Coupling-constant integration and the averaged exchange-correlation hole

Definitions

N electrons of mass m, half of each spin, occupy a periodic box of side L and volume V = L^d in d = 2 or 3 dimensions, with a uniform neutralising background. The temperature is zero, and N fills a shell of plane waves. With elementary charge q and dielectric constant κ, put e² = q²/(4πε₀κ), a = ħ²/(me²) and E* = e²/a. The density n = N/V defines r_s: a disc or sphere of radius r_s a holds one electron on average. The Fermi wave number is k_F = √2/(r_s a) for d = 2 and (9π/4)^(1/3)/(r_s a) for d = 3.

The Hamiltonian is H = T + U, with

T = −(ħ²/2m) Σ_i ∇_i²,  U = ½ Σ_(i≠j) v_L(r_i − r_j),

v_L(r) = (1/V) Σ_(k≠0) v(k) exp(ik·r).

Here v(k) = 2πe²/k for d = 2 and 4πe²/k² for d = 3. The background removes the k = 0 term, so v_L has zero mean over the box. It tends to e²/|r| as L → ∞.

Per electron, the ground state has kinetic energy t, potential energy u and total energy ε = t + u. The free-electron ground state Φ is a determinant with kinetic energy t₀ and exchange energy ε_x = ⟨Φ|U|Φ⟩/N per electron. The exchange-correlation energy is ε_xc = ε − t₀.

The pair distribution function g is defined by

n² g = (1/V) ⟨Σ_(i≠j) δ(r − r_i + r_j)⟩.

It is written g(k_F r; s) for the ground state at density parameter s, with separations measured in units of that state's 1/k_F. Finally, u_λ = λ⟨U⟩/N is the potential energy per electron in the ground state of H_λ = T + λU, taken at the fixed density n.

Result

The exchange-correlation energy has three equal forms:

ε_xc = ∫₀¹ (dλ/λ) u_λ,  (1)

ε_xc = (1/r_s²) ∫₀^r_s s u(s) ds,  (2)

ε_xc = (n/2) ∫ (e²/|r|) [ḡ(k_F r; r_s) − 1] d^d r,  (3)

where the averaged pair distribution function is

ḡ(k_F r; r_s) = (1/r_s) ∫₀^r_s g(k_F r; s) ds.

The average is taken at fixed k_F r. Equation (3) is the form for N → ∞ at fixed n; in a finite box v_L replaces e²/|r|. It says that ε_xc is half the Coulomb energy of an electron with its averaged hole, of density n(ḡ − 1).

Common starting point

The definition of g gives ⟨U⟩ = ½ V n² ∫ v_L g d^d r in any state. Since v_L has zero mean, g may be replaced by g − 1:

⟨U⟩/N = (n/2) ∫ v_L(r) (g − 1) d^d r.  (4)

The definition also gives n ∫ g d^d r = N − 1, so that over the box

n ∫ (g − 1) d^d r = −1.  (5)

Route A: differentiation with respect to the coupling

Step 1. Keep N and L fixed. Let Ψ_λ be the normalised ground state of H_λ, with energy E_λ, and suppose it is differentiable in λ. Differentiating E_λ = ⟨Ψ_λ|H_λ|Ψ_λ⟩ and using H_λΨ_λ = E_λΨ_λ on both sides of the bracket gives

dE_λ/dλ = ⟨Ψ_λ|U|Ψ_λ⟩ + E_λ (d/dλ)⟨Ψ_λ|Ψ_λ⟩.

The norm is constant, so the last term vanishes. This is the Hellmann–Feynman theorem:

(1/N) dE_λ/dλ = u_λ/λ.  (6)

At the ends E_0 = Nt₀ and E_1 = Nε. Integration of (6) from 0 to 1 proves (1).

Step 2. Let g_λ be the pair distribution function of Ψ_λ. By (4), u_λ/λ = (n/2) ∫ v_L (g_λ − 1) d^d r. Neither n nor v_L depends on λ, so exchanging the two integrations in (1) gives

ε_xc = (n/2) ∫ v_L(r) [∫₀¹ g_λ(r) dλ − 1] d^d r.  (7)

Step 3. Introduce the coordinates x_i = r_i/(r_s a). In them the side of the box depends on N and d but not on r_s, and

H_λ = (E*/r_s²) (K + λ r_s W).  (8)

The dimensionless operators K = −½ Σ_i ∂²/∂x_i² and W = r_s a U/e² contain neither r_s nor λ. The ground state as a function of the x_i therefore depends on these two parameters through the product λr_s. Since k_F r is a fixed multiple of x,

g_λ(r) = g(k_F r; λr_s).

Let ⟨W⟩_s be the mean of W in the ground state of K + sW. Equation (8) gives u_λ = (λE*/(N r_s))⟨W⟩_(λr_s), while the fully coupled gas has u(s) = (E*/(N s))⟨W⟩_s. Hence

u_λ = λ² u(λr_s).  (9)

Step 4. Substitute s = λr_s. Equation (1) becomes ∫₀¹ λ u(λr_s) dλ = (1/r_s²) ∫₀^r_s s u(s) ds, which is (2). The inner integral of (7) becomes ḡ, and the limit N → ∞ gives (3).

Route B: variational bounds between densities

This route keeps the charge fixed, compares gases of different density and differentiates nothing.

Step 1. The dilation

Ψ(r₁, …, r_N) → b^(−dN/2) Ψ(r₁/b, …, r_N/b)

maps the normalised states of a box of side L one to one onto those of a box of side bL. It multiplies ⟨T⟩ by 1/b². It multiplies ⟨U⟩ by 1/b, because v_bL(br) = v_L(r)/b.

Dilate the ground state at density parameter s by b = s′/s and use it as a trial state at s′. The Rayleigh–Ritz principle gives

ε(s′) ≤ (s/s′)² t(s) + (s/s′) u(s).

Define f(s) = s² ε(s) and w(s) = s u(s). Multiplying by s′² and using s² t(s) = f(s) − s w(s) gives

f(s′) ≤ f(s) + (s′ − s) w(s).

The same inequality holds with s and s′ exchanged. For s′ > s the two combine to

(s′ − s) w(s′) ≤ f(s′) − f(s) ≤ (s′ − s) w(s).  (10)

In particular, w is a non-increasing function.

Step 2. Divide the interval from δ > 0 to r_s into M steps of length h, with points s_j = δ + jh. Adding (10) over the steps gives

h Σ_(j=1…M) w(s_j) ≤ f(r_s) − f(δ) ≤ h Σ_(j=0…M−1) w(s_j).  (11)

The bounds differ by h[w(δ) − w(r_s)], which vanishes as M → ∞. Both are Riemann sums of the monotonic, hence integrable, function w. Therefore

f(r_s) − f(δ) = ∫_δ^r_s w(s) ds.  (12)

Step 3. Dilation maps the free determinant at one density onto that at another, so f₀ = s² t₀(s) and w_x = s ε_x(s) are constants. With Φ as trial state, f(δ) ≤ f₀ + δ w_x. No state has less kinetic energy than Φ, so f(δ) ≥ f₀ + δ w(δ). As w(δ) ≥ w(r_s),

f₀ + δ w(r_s) ≤ f₀ + δ w(δ) ≤ f(δ) ≤ f₀ + δ w_x.  (13)

Thus w(δ) lies between w(r_s) and w_x, and f(δ) → f₀ as δ → 0. The left side of (12) tends to r_s²(ε − t₀) = r_s² ε_xc, which proves (2).

Step 4. Write (4) for the gas at s and stretch the integration variable by b = r_s/s. The products n d^d r and k_F r are unchanged, and the interaction supplies a factor b:

s u(s) = r_s (n/2) ∫ v_L(r) [g(k_F r; s) − 1] d^d r.

Now n, k_F and L are those of the gas at r_s. Inserting this in (2), exchanging the integrations and letting N → ∞ gives (3).

Step 5. Dilate any state at s = λr_s by b = 1/λ. The mean of T + λU in the new state is λ² times the mean of T + U in the old one, so the state that minimises one maps onto the state that minimises the other. The potential energies obey u_λ = λ² u(λr_s), and the substitution s = λr_s turns (2) into (1).

What each route assumes

Both routes hold N and the spin populations fixed. For (3), both assume that g is integrable over the coupling or density, that this integration commutes with the spatial one, and that the limit N → ∞ exists and may be taken under the integrals.

Route A uses the eigenvalue equation and a ground state that is differentiable in λ. If ground levels cross at finitely many couplings, (6) is integrated between the crossings, and continuity of E_λ joins the pieces. Steps 1 and 2 do not use the form of the interaction, so (1) and (7) hold for any pair interaction of zero mean that meets these premises. The quadratic kinetic energy and the 1/|r| interaction enter at (8), where coupling is exchanged for density.

Route B uses the minimum property of the ground state, with finite t and u at each density. It needs the two scaling laws from its first step. It assumes no differentiability and no uniqueness: (10) holds for any choice among degenerate ground states, and w may jump downwards.

Consequences

By (2), r_s ε_xc is the mean of w between 0 and r_s. Since w is non-increasing and bounded above by w_x,

u ≤ ε_xc ≤ ε_x.

The kinetic correlation energy t_c = t − t₀ = ε_xc − u is therefore non-negative. Where u is continuous, differentiation of (2) gives u = 2ε_xc + r_s dε_xc/dr_s, so

t_c = −d(r_s ε_xc)/dr_s.

Replacing g by ḡ in (4) thus adds t_c to the potential energy. Averaging (5) over λ shows that the averaged hole also lacks one electron in the box.

Example: a model two-dimensional channel

Take a single-valley channel at r_s = 5.62, with an assumed mass of 0.5 electron masses and an assumed κ = 5. Then a = 0.529 nm, E* = 544 meV and n = 3.60 × 10¹² cm⁻².

With y = k_F|r| and n = k_F²/(2π), equation (4) becomes u = (e²k_F/2) ∫₀^∞ (g − 1) dy. Two holes that each lack one electron are used. The free determinant has g_x = 1 − 2J₁(y)²/y², with J₁ the Bessel function, and gives w_x = −4√2 E*/(3π). An empty disc of radius r_s a has g_D = 0 for y < √2 and 1 beyond, and gives w_D = −E*.

Assume the interpolation

g(y; s) = (1 − p) g_x + p g_D,  p(s) = s/(s + σ),

with an assumed σ = 1. Then w(s) = w_x + (w_D − w_x) p(s) decreases with s, as (10) requires. The averaged function ḡ has the same form, with p replaced by

p̄ = 1 − (σ/r_s) ln(1 + r_s/σ),

and (2) and (3) both give ε_xc = [w_x + (w_D − w_x) p̄]/r_s.

The model's r_s u = w(r_s) falls from the exchange value w_x towards the empty-disc value w_D as r_s grows, while r_s ε_xc, the mean of w between 0 and r_s, falls more slowly, so that u ≤ ε_xc ≤ ε_x throughout. The curves are drawn in units of E* for σ = 1, with the channel's r_s = 5.62 marked. The gap between r_s ε_xc and r_s u is r_s t_c.

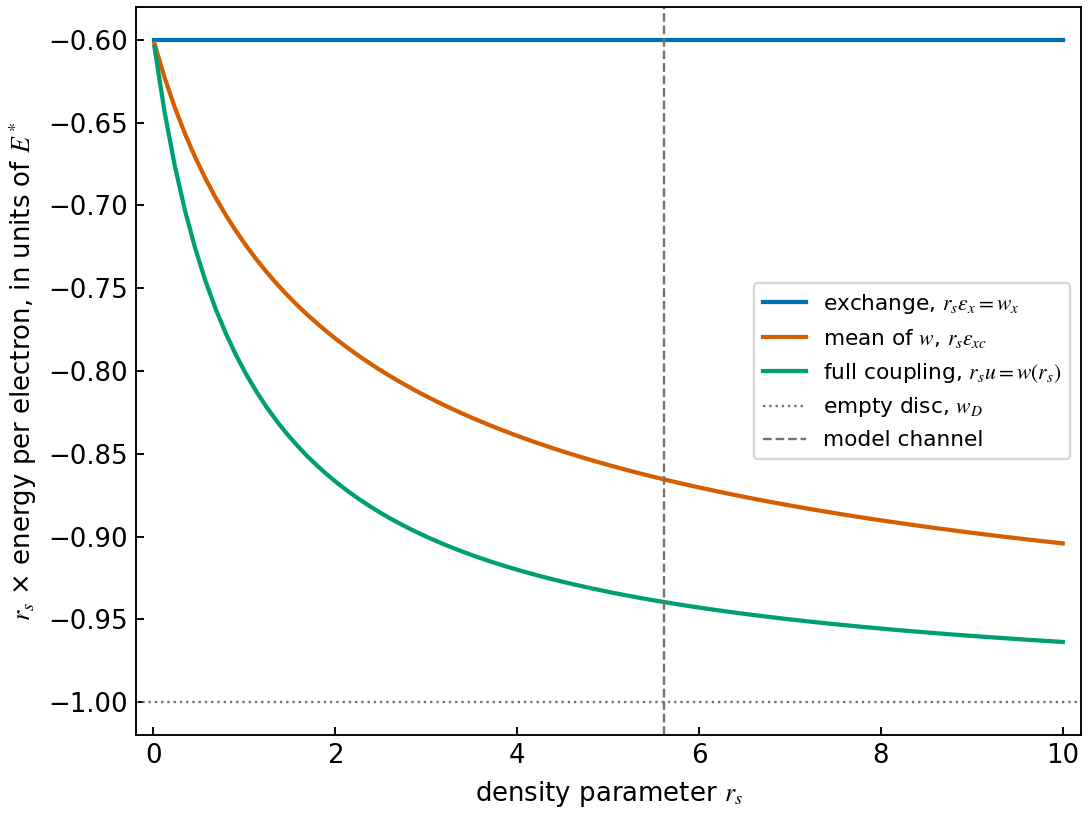

For this model p = 0.849 and p̄ = 0.664. The energies per electron are

ε_x = −58.1 meV,
ε_xc = −83.8 meV,
u = −91.0 meV,
t_c = 7.17 meV.

The sums in (11), with δ → 0 and M = 8, place ε_xc between −85.6 and −81.5 meV. At zero separation g = (1 − p)/2 = 0.0755 and ḡ = (1 − p̄)/2 = 0.168, so the model's averaged hole is shallower at its centre than its hole at full coupling.